# Power-limited pitch for vertical bandwidth

## 1. Model and conventions

- Two tiers joined by sequential-tier vias. One signal link per square cell of side $p$ (the pitch).
- $B$: maximum bit rate per link. $E$: energy per transferred bit, independent of rate and pitch until Section 4.
- $q$: allowed interface power per area, averaged over time and over many cells.
- $b$: total bit rate per area, averaged in the same way. Bits are counted as pure numbers, so $B$ has the dimension 1/time.

Two bounds hold together:

- Rate: a cell of area $p^2$ carries at most $B$, so $b\le B/p^2$.
- Power: the transfer dissipates $Eb$ per area, so $b\le q/E$.

A mean rate per link of $\min(B,\,qp^2/E)$ obeys both bounds and reaches the lower one. Hence

$$b_{\max}=\min\!\left(\frac{B}{p^2},\frac{q}{E}\right),\qquad p_*=\sqrt{\frac{EB}{q}} .$$

For $p>p_*$ the links limit; for $p<p_*$ the power limits. Below $p_*$, at fixed $q$ and $E$, a finer pitch adds links but no bandwidth.

## 2. Dimensional analysis

Five quantities ($b,p,B,E,q$) and three base dimensions (mass, length, time). The dimensions of $p$, $B$ and $E$ are independent, so two dimensionless groups remain:

$$\beta=\frac{bE}{q},\qquad \Pi=\frac{qp^2}{EB}=\left(\frac{p}{p_*}\right)^2 .$$

The maximum is one curve, $\beta=\min(1,1/\Pi)$. The mean use of each link is $u=\min(1,\Pi)$.

At the crossover the curve has a kink. With $p=p_*(1+\delta)$:

- $\delta<0$: $\beta=1$.
- $\delta>0$: $\beta=(1+\delta)^{-2}=1-2\delta+O(\delta^2)$.

The condition $\Pi=1$ also fixes the crossover in each other parameter:

$$B_*=\frac{qp^2}{E},\qquad E_*=\frac{qp^2}{B},\qquad q_*=\frac{EB}{p^2}.$$

Halving the pitch from the crossover, at fixed $B$ and with every link at full rate, therefore requires a quarter of the energy per bit at fixed $q$, or four times the power density at fixed $E$.

## 3. Numbers for the basic model

Setting: $E=$ 10⁻¹⁵ J (one thousandth of a picojoule) and $B=$ 10⁹ bit/s. The allowed power density is an assumed parameter, $q=$ 10 W/cm². The results below belong to this model.

- Power of one link at full rate: $EB=$ 1.00 × 10⁻⁶ W.
- Crossover pitch: $p_*=$ 3160 nm.
- Bandwidth ceiling: $q/E=$ 1.00 × 10¹⁶ bit/s per cm².

| Pitch (nm) | $B/p^2$ (bit/s per cm²) | Link use $u$ | $b_{\max}$ (bit/s per cm²) |
|---|---|---|---|
| 10000 | 1.00 × 10¹⁵ | 1 | 1.00 × 10¹⁵ |
| 1000 | 1.00 × 10¹⁷ | 0.100 | 1.00 × 10¹⁶ |
| 100 | 1.00 × 10¹⁹ | 0.00100 | 1.00 × 10¹⁶ |

The first row is link-limited, the other two are power-limited. Full use of the links at 100 nm would need $E_*=$ 1.00 × 10⁻¹⁸ J per bit.

## 4. Two added costs

The basic model has no corrections on either side of its kink. Two further premises produce corrections on the power-limited side:

- Lateral wiring in each cell has a length proportional to $p$ and adds $\kappa p$ to the energy per bit.
- A link that is switched on draws a static power $s$. A link that is off draws none, and switching it on or off costs nothing.

Write $e=E+\kappa p$. A link on at rate $r\le B$ draws $s+er$, which is $e+s/r$ per bit. This is smallest at $r=B$. The least energy per bit is therefore

$$\varepsilon=E+\kappa p+\frac{s}{B},$$

and the power bound becomes $b\le q/\varepsilon$. Running each link at $B$ for a fraction $\min(1,\,qp^2/(B\varepsilon))$ of the time reaches the lower bound:

$$b_{\max}=\min\!\left(\frac{B}{p^2},\frac{q}{E+\kappa p+s/B}\right).$$

**Crossover pitch.** Equal bounds give $qp^2=B(E+\kappa p)+s$. With $\lambda=\kappa B/q$ and $A=(EB+s)/q$ this is $p^2-\lambda p-A=0$, whose positive root is

$$p_c=\frac{\lambda}{2}+\sqrt{\frac{\lambda^2}{4}+A}.$$

- Small $\kappa$ and $s$: $p_c\simeq p_*+\dfrac{\kappa B}{2q}+\dfrac{s}{2qp_*}$.
- Large $\kappa$: $p_c\simeq\lambda+\dfrac{A}{\lambda}=\dfrac{\kappa B}{q}+\dfrac{EB+s}{\kappa B}$.

Both added costs move the crossover to a coarser pitch.

## 5. Small and large regimes

Split $\varepsilon$ into a larger part $a$ and a smaller part $z$. Then

$$\frac{q}{a+z}=\frac{q}{a}\left(1-\frac{z}{a}+\dots\right).$$

The ratio of the two-term form to the full value is $1-(z/a)^2$, so the two-term form is low by the fraction $(z/a)^2$.

Abbreviations: $E_1=E+s/B$ and $w=\kappa p+s/B$. Each row varies one parameter and holds the others fixed at positive values.

| Parameter | Small | Large | Crossover |
|---|---|---|---|
| $p$ | $\frac{q}{E_1}\left(1-\frac{\kappa p}{E_1}\right)$ | $B/p^2$ | $p_c$ |
| $B$ | $B/p^2$, or $\frac{qB}{s}\left(1-\frac{eB}{s}\right)$ | $\frac{q}{e}\left(1-\frac{s}{eB}\right)$ | $(qp^2-s)/e$ |
| $E$ | $B/p^2$, or $\frac{q}{w}\left(1-\frac{E}{w}\right)$ | $\frac{q}{E}\left(1-\frac{w}{E}\right)$ | $qp^2/B-w$ |
| $q$ | $q/\varepsilon$ | $B/p^2$ | $B\varepsilon/p^2$ |
| $\kappa$ | $B/p^2$, or $\frac{q}{E_1}\left(1-\frac{\kappa p}{E_1}\right)$ | $\frac{q}{\kappa p}\left(1-\frac{E_1}{\kappa p}\right)$ | $(qp^2/B-E_1)/p$ |
| $s$ | $B/p^2$, or $\frac{q}{e}\left(1-\frac{s}{eB}\right)$ | $\frac{qB}{s}\left(1-\frac{eB}{s}\right)$ | $qp^2-eB$ |

Where two small forms stand, the first applies if the crossover value is positive. Otherwise there is no crossover, the power limits at every positive value of that parameter, and the second form applies. Entries $B/p^2$ and $q/\varepsilon$ carry no correction in this model.

Consequences:

- As $p\to0$, bandwidth rises to the finite ceiling $q/E_1$.
- If $\kappa p$ dominates $\varepsilon$, power-limited bandwidth grows as $1/p$, more slowly than the link density $1/p^2$.
- If $p<\sqrt{s/q}$, the static power per area $s/p^2$ of links that are all on exceeds $q$. Static power alone then prevents all links from being on all the time, at any bit rate.

## 6. Numbers with the added costs

Assumed parameters: $\kappa=$ 10⁻¹⁹ J/nm and $s=$ 5 × 10⁻⁸ W. The values of $E$, $B$ and $q$ stay as in Section 3.

At which pitches do the two added costs reduce the bandwidth? The plot shows $b_{\max}$ against pitch for the basic model and for the model with both costs, at $E=$ 10⁻¹⁵ J, $B=$ 10⁹ bit/s and $q=$ 10 W/cm², with $\kappa$ and $s$ as above. The costs lower the power-limited side and move the kink to a coarser pitch; beyond $p_c$ the two curves coincide on $B/p^2$.

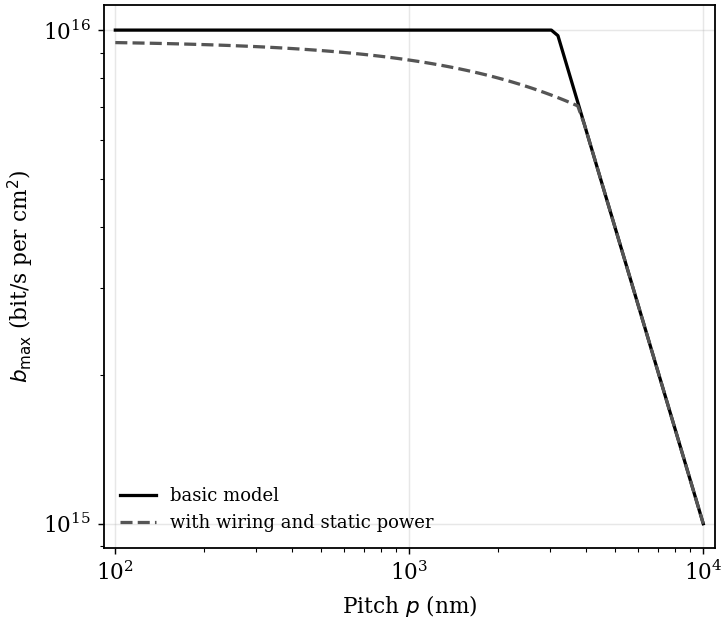

- Crossover: $p_c=$ 3780 nm. The small-cost form gives 3740 nm.
- Static-power pitch: $\sqrt{s/q}=$ 707 nm.
- Ceiling for $p\to0$: $q/E_1=$ 9.52 × 10¹⁵ bit/s per cm².

| Pitch (nm) | $\varepsilon$ (J) | On-time fraction | $b_{\max}$ (bit/s per cm²) |
|---|---|---|---|
| 10000 | 2.05 × 10⁻¹⁵ | 1 | 1.00 × 10¹⁵ |
| 1000 | 1.15 × 10⁻¹⁵ | 0.0870 | 8.70 × 10¹⁵ |
| 100 | 1.06 × 10⁻¹⁵ | 9.43 × 10⁻⁴ | 9.43 × 10¹⁵ |

At 100 nm the wiring correction is $\kappa p/E_1=$ 0.00952. The two-term form for small $p$ is then low by the fraction 9.07 × 10⁻⁵.

At 1000 nm the crossover value of $E$ is negative: $qp^2/B=$ 1.00 × 10⁻¹⁶ J lies below $w=$ 1.50 × 10⁻¹⁶ J. Even $E\to0$ would leave this interface power-limited, at 6.67 × 10¹⁶ bit/s per cm². The wiring term $\kappa p=$ 1.00 × 10⁻¹⁶ J alone equals $qp^2/B$. With $E>0$, full link use at this pitch and bit rate, with $q$ fixed, therefore requires a lower $\kappa$.

The condition for every link to run at full rate is

$$E+\kappa p+\frac{s}{B}\le\frac{qp^2}{B}.$$

Its right side falls as $p^2$. At fixed $B$ and $q$, a pitch reduction below $p_c$ brings the full gain in link density if the whole sum on the left is brought down to this bound.